# How does a spread of site reactivities change deprotection during the post-exposure bake?

## Question

In a chemically amplified resist, the acid made during exposure catalyses the removal of protecting groups during the post-exposure bake. If every protected site has the same rate constant $k$ and the acid concentration $H$ stays constant, I find that the protected fraction is $m=e^{-kHt}$.

Now suppose that the local rate constants follow a gamma distribution with mean $k$ and variance $vk^2$. How do I get from there to

$$m=(1+vkHt)^{-1/v}\;?$$

I don't see how sites that each decay exponentially can add up to a power law, or how that power law turns back into an exponential as $v\to0$. And how much difference would it make for a molecular-glass resist whose sites are nearly uniform?

## Answer

The protected fraction is the average of the single-site exponentials over the distribution of rate constants. The fast sites are removed preferentially, so the mean rate constant of the remaining sites falls as the bake goes on. For a gamma distribution it ends up falling as $1/t$, and a decay rate proportional to $1/t$ integrates to a power law. The steps below derive each of these statements.

### 1. Premises and notation

1. **Sites.** Each site is either protected or deprotected. All sites are protected at $t=0$, and deprotection is irreversible. The quantity $m(t)$ is the expected fraction still protected at time $t$.
2. **Local rate law.** A protected site with rate constant $\kappa$ reacts during a short interval $dt$ with probability $\kappa H\,dt$, independently of the other sites. Here $H$ is the number density of acid, so $\kappa$ has the dimension of volume per time.
3. **Constant acid.** The reaction regenerates its catalyst, and no acid is lost or quenched. The density $H>0$ is the same at every site and at every time.
4. **Frozen reactivity.** The temperature is constant, and each site keeps its value of $\kappa$ throughout the bake.
5. **Distribution.** At $t=0$ the rate constants have the gamma density

$$p(\kappa)=\frac{\kappa^{a-1}e^{-\kappa/\theta}}{\Gamma(a)\,\theta^{a}},\qquad \kappa>0, \tag{1}$$

with shape $a>0$ and scale $\theta>0$.

Angle brackets denote averages over the initial distribution. The mean rate constant, the squared relative width and the dimensionless bake time are defined by

$$k=\langle\kappa\rangle,\qquad v=\frac{\langle\kappa^2\rangle-k^2}{k^2},\qquad \tau=kHt.$$

The standard deviation of $\kappa$ is therefore $k\sqrt v$.

### 2. From one site to the whole population

Let $s(\kappa,t)$ be the probability that a site with rate constant $\kappa$ is still protected at time $t$. To be protected at $t+dt$, it must be protected at $t$ and then fail to react, so premise 2 gives

$$s(\kappa,t+dt)=s(\kappa,t)\,(1-\kappa H\,dt),\qquad\text{or}\qquad \frac{\partial s}{\partial t}=-\kappa H s.$$

By premises 3 and 4 the product $\kappa H$ is constant. With $s(\kappa,0)=1$ the solution is $s=e^{-\kappa Ht}$. The law of total probability then gives

$$m(t)=\int_0^\infty p(\kappa)\,e^{-\kappa Ht}\,d\kappa. \tag{2}$$

Thus $m$ is the Laplace transform of the distribution of rate constants, evaluated at $Ht$.

One consequence follows before the form of $p$ is used. Take the factor $e^{-kHt}$ out of the average and apply $e^y\ge1+y$ with $y=-(\kappa-k)Ht$:

$$m=e^{-\tau}\left\langle e^{-(\kappa-k)Ht}\right\rangle\ \ge\ e^{-\tau}\left[1-Ht\,\langle\kappa-k\rangle\right]=e^{-\tau}. \tag{3}$$

Since $e^y>1+y$ for $y\ne0$, the inequality is strict when $t>0$ and $v>0$. At a fixed mean rate constant, a spread leaves more sites protected: what the fast sites gain does not make up for what the slow sites lose.

### 3. The gamma parameters in terms of $k$ and $v$

The integrals we need all have one form. For $b>0$ and $c>0$, the substitution $z=c\kappa$ and the definition of the gamma function give

$$\int_0^\infty \kappa^{b-1}e^{-c\kappa}\,d\kappa=\frac1{c^{b}}\int_0^\infty z^{b-1}e^{-z}\,dz=\frac{\Gamma(b)}{c^{b}}. \tag{4}$$

With $b=a+n$ and $c=1/\theta$, the moments of the density (1) are

$$\langle\kappa^n\rangle=\theta^n\,\frac{\Gamma(a+n)}{\Gamma(a)}.$$

The case $n=0$ shows that $p$ is normalised. The recurrence $\Gamma(b+1)=b\,\Gamma(b)$ gives $\langle\kappa\rangle=a\theta$ and $\langle\kappa^2\rangle=a(a+1)\theta^2$, so the variance is $a\theta^2$. Hence $k=a\theta$ and $v=a\theta^2/(a\theta)^2=1/a$, which invert to

$$a=\frac1v,\qquad \theta=vk. \tag{5}$$

### 4. Doing the average

Insert (1) into (2) and combine the two exponentials:

$$m=\frac{1}{\Gamma(a)\,\theta^a}\int_0^\infty\kappa^{a-1}\exp\left[-\left(\frac1\theta+Ht\right)\kappa\right]d\kappa.$$

This is integral (4) with $b=a$ and $c=1/\theta+Ht$, which is positive for $t\ge0$. The gamma functions cancel, leaving

$$m=\frac{1}{\theta^a\,(1/\theta+Ht)^a}=(1+\theta Ht)^{-a}.$$

Substituting (5) gives the result, valid under premises 1 to 5 for all $t\ge0$ and $v>0$:

$$\boxed{\,m(t)=(1+vkHt)^{-1/v}=(1+v\tau)^{-1/v}\,} \tag{6}$$

It satisfies $m(0)=1$, and its initial slope is $-kH$ whatever the value of $v$. The initial rate therefore measures the mean rate constant and carries no information about the width.

### 5. Why the reaction slows down

By Bayes' theorem, the density of rate constants among the sites still protected at time $t$ is the initial density times the survival probability, divided by $m$:

$$p_t(\kappa)=\frac{p(\kappa)\,e^{-\kappa Ht}}{m}=\frac{\kappa^{a-1}e^{-\kappa/\theta_t}}{\Gamma(a)\,\theta_t^{\,a}},\qquad \theta_t=\frac{\theta}{1+\theta Ht}.$$

The survivors again have a gamma distribution, with the same shape and a smaller scale. Their squared relative width remains $v$, while their mean rate constant falls to

$$k_t=a\theta_t=\frac{k}{1+v\tau}=k\,m^{v}. \tag{7}$$

The last equality uses (6). No individual site has become less reactive; the mean falls because the population has been sorted.

Differentiating (2) under the integral sign brings down a factor $-\kappa H$. Since $p\,e^{-\kappa Ht}=m\,p_t$, this gives

$$\frac{dm}{dt}=-Hk_t\,m=-kH\,m^{1+v}. \tag{8}$$

The population thus obeys a rate law of apparent order $1+v$ in the protected fraction, although each site reacts by first-order kinetics. For $v\tau\gg1$, equation (7) shows that the decay rate $Hk_t$ approaches $1/(vt)$, which is the $1/t$ behaviour stated at the start.

### 6. The limit of uniform sites

Measure the departure from the single exponential by the logarithmic excess

$$\Delta=\ln\frac{m}{e^{-\tau}}=\frac{v\tau-\ln(1+v\tau)}{v}.$$

To bound it, write the numerator as an integral, with $y=v\tau$:

$$y-\ln(1+y)=\int_0^y\frac{z}{1+z}\,dz.$$

For $z\ge0$ the integrand is at most $z$. It is at least $z-z^2$, because it exceeds that expression by $z^3/(1+z)$. Integrating both bounds from $0$ to $v\tau$ and dividing by $v$ gives

$$\frac{v\tau^2}{2}-\frac{v^2\tau^3}{3}\ \le\ \Delta\ \le\ \frac{v\tau^2}{2}. \tag{9}$$

At fixed $\tau$ both bounds vanish as $v\to0$, so

$$\lim_{v\to0}m=e^{-kHt}.$$

The upper bound also supplies a criterion: the single exponential has a small relative error when $v\tau^2/2\ll1$. This condition involves the bake time as well as the width. At $\tau=\sqrt{2/v}$, the bounds (9) put $\Delta$ between $1-\tfrac23\sqrt{2v}$ and $1$. For a narrow distribution, the protected fraction at that time is therefore about $e$ times the uniform-site value.

### 7. The power-law tail

Now fix $v>0$ and let the time grow. Factoring $v\tau$ out of the bracket in (6) gives

$$m=(v\tau)^{-1/v}\left(1+\frac1{v\tau}\right)^{-1/v}.$$

Apply $0\le\ln(1+y)\le y$ with $y=1/(v\tau)$ to the second factor:

$$\exp\left(-\frac1{v^2\tau}\right)\ \le\ \frac{m}{(v\tau)^{-1/v}}\ \le\ 1.$$

The lower bound tends to $1$ as $\tau\to\infty$, so

$$m\sim(vkHt)^{-1/v}\qquad(t\to\infty). \tag{10}$$

This tail comes from the slowest sites. The factor $e^{-\kappa Ht}$ in (2) shifts the weight of the integral to ever smaller rate constants, whose mean $k_t$ approaches $1/(vHt)$ by (7). Near $\kappa=0$ the density (1) behaves as $\kappa^{a-1}/[\Gamma(a)\theta^a]$. Inserting this small-$\kappa$ form into (2) and using (4) gives $(\theta Ht)^{-a}$, which is (10). The exponent of the tail is thus set by the way the density behaves near zero reactivity.

A stretched exponential $\exp[-(t/t_*)^\beta]$, with $t_*>0$ and $\beta>0$, falls faster than any power of $t$. It therefore cannot reproduce (10) at long times.

To locate the change from exponential to power-law behaviour, take the slope of the decay on logarithmic axes:

$$-\frac{d\ln m}{d\ln\tau}=\frac{\tau}{1+v\tau}. \tag{11}$$

For $v\tau\ll1$ this is close to $\tau$, as for a single exponential, and for $v\tau\gg1$ it approaches $1/v$. Define the crossover as the point where it reaches half of that limit, which is $v\tau=1$. The time and the protected fraction there are

$$t_c=\frac1{vkH},\qquad m_c=2^{-1/v}. \tag{12}$$

This reconciles the two limits in your question. As $v\to0$, the crossover moves to infinite time and the fraction of sites left to take part in the tail goes to zero. The ratio $m/e^{-\tau}$ tends to $1$ if $v\to0$ at fixed time, but it grows without bound if $t\to\infty$ at fixed $v>0$.

### 8. How much completion is stretched

Solving (6) for the time needed to reach a target fraction $0<m<1$ gives

$$t(m)=\frac{m^{-v}-1}{vkH}. \tag{13}$$

Put $L=\ln(1/m)$. Uniform sites with the same mean reach the target at $t_0=L/(kH)$, so the bake is longer by the factor

$$S=\frac{t}{t_0}=\frac{e^{vL}-1}{vL}=1+\frac{vL}{2}+\frac{(vL)^2}{6}+\cdots. \tag{14}$$

Every term of this series is positive. Hence $S>1$, and $S$ increases both with the width and with the depth of deprotection demanded.

By (13), lowering $m$ from $10^{-j}$ to $10^{-(j+1)}$ takes the time

$$\frac{10^{(j+1)v}-10^{jv}}{vkH}=10^{jv}\,\frac{10^{v}-1}{vkH}.$$

Each further decade takes $10^v$ times as long as the one before it, whereas uniform sites take equal times for all decades.

The delay and the excess of protected sites are related. At the moment the target is reached, $\tau=SL$ and $\Delta=\tau-L$, so

$$\Delta=L\,(S-1). \tag{15}$$

When $L>1$, the logarithmic excess at fixed time is larger than the fractional delay at fixed target, by the factor $L$.

### 9. What depends on the gamma form

For any distribution of non-negative rate constants with a finite third moment, the average in (3) can be expanded at short times. The linear term vanishes because $\langle\kappa-k\rangle=0$, and the quadratic term is $vk^2(Ht)^2/2$. Taking the logarithm gives

$$\ln m=-\tau+\frac{v\tau^2}{2}+O(\tau^3). \tag{16}$$

The first correction to the exponential is therefore fixed by the variance, whatever the shape of the distribution.

The tail does depend on the shape. As a comparison, take two equally populated classes of sites with rate constants $k(1\pm\sqrt v)$, where $v<1$. They have the same mean and variance as (1), and averaging their two exponentials gives

$$m_2=\tfrac12e^{-(1+\sqrt v)\tau}+\tfrac12e^{-(1-\sqrt v)\tau}=e^{-\tau}\cosh(\sqrt v\,\tau). \tag{17}$$

This agrees with (16), but it ends in an exponential governed by the slower class. More generally, if all rate constants are at least $\kappa_{\min}>0$, the average over sites gives $m\le e^{-\kappa_{\min}Ht}$. A power-law tail thus requires sites of arbitrarily low reactivity.

### 10. Numerical illustration: nearly uniform sites

Take a model molecular-glass resist that obeys premises 1 to 5. Its assumed parameters are a mean rate constant $k$ = 2 nm³/s, an acid density $H$ = 0.05 nm⁻³, a site density $\rho$ = 2 nm⁻³ and a squared relative width $v$ = 0.01. The standard deviation of the rate constants is then 10% of their mean. All the numbers below are results of this model.

The initial decay rate is $kH$ = 0.100 s⁻¹, so a bake of 60 s corresponds to $\tau$ = 6. Equation (6) leaves 0.295% of the sites protected, compared with 0.248% for uniform sites. The residue is larger by 18.9%. The logarithmic excess is $\Delta$ = 0.1731, between the bounds 0.1728 and 0.1800 given by (9). By (7), the mean rate constant of the survivors has fallen to 1.89 nm³/s.

Equations (13) and (14) give the bake times needed to reach four targets:

| Target $m$ | Uniform sites, $t_0$ (s) | Dispersed sites, $t$ (s) | Delay, $S-1$ (%) |
|---|---|---|---|
| 0.5 | 6.93 | 6.96 | 0.35 |
| 0.1 | 23.03 | 23.29 | 1.16 |
| 0.01 | 46.05 | 47.13 | 2.34 |
| 0.001 | 69.08 | 71.52 | 3.53 |

The delay grows with the depth of deprotection, and each decade takes 1.023 times as long as the preceding one.

All the decay curves start with the same slope, but the wider the distribution, the sooner they bend above the straight line of uniform sites, as the plot of (6) on a logarithmic scale shows for four values of $v$ at fixed $kH$ = 0.100 s⁻¹. The model resist, with $v$ = 0.01, stays close to that line throughout the 60 s bake. For $v=1$, by contrast, the crossover (12) to the power law comes after only 10 s, and the same bake leaves 14% of the sites protected.

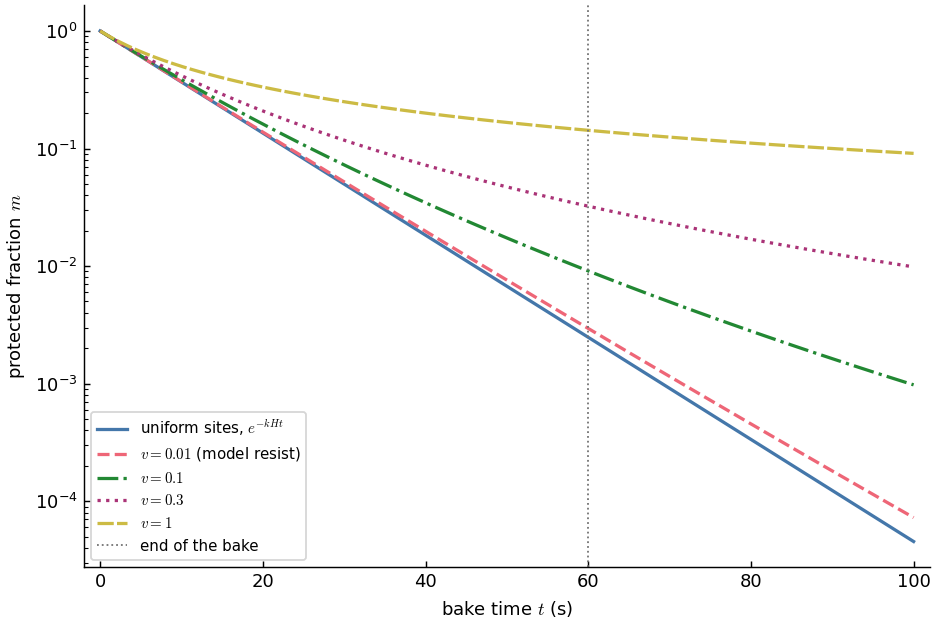

The power-law regime lies far beyond this bake. At the end of the bake the logarithmic slope (11) is 5.66, against a limiting value of 100. The crossover (12) comes at $t_c$ = 1000 s, when the protected fraction is $m_c$ = 7.9 × 10⁻³¹. A cube of resist with an edge of 50 nm contains $N$ = 2.5 × 10⁵ sites. By Boole's inequality, the probability that any of them is still protected at $t_c$ is at most $Nm_c$ = 2.0 × 10⁻²⁵.

The two-class distribution (17), which has no power-law tail, leaves 0.294% of the sites protected after the same bake. Its residue differs from the gamma result by 0.30% of that result, far less than the 18.9% by which the gamma result exceeds the uniform-site value. For these nearly uniform sites, the stretching during the bake is therefore governed by the variance term $v\tau^2/2$ in (16), and it lengthens the time needed to reach $m$ = 0.001 by 3.5%.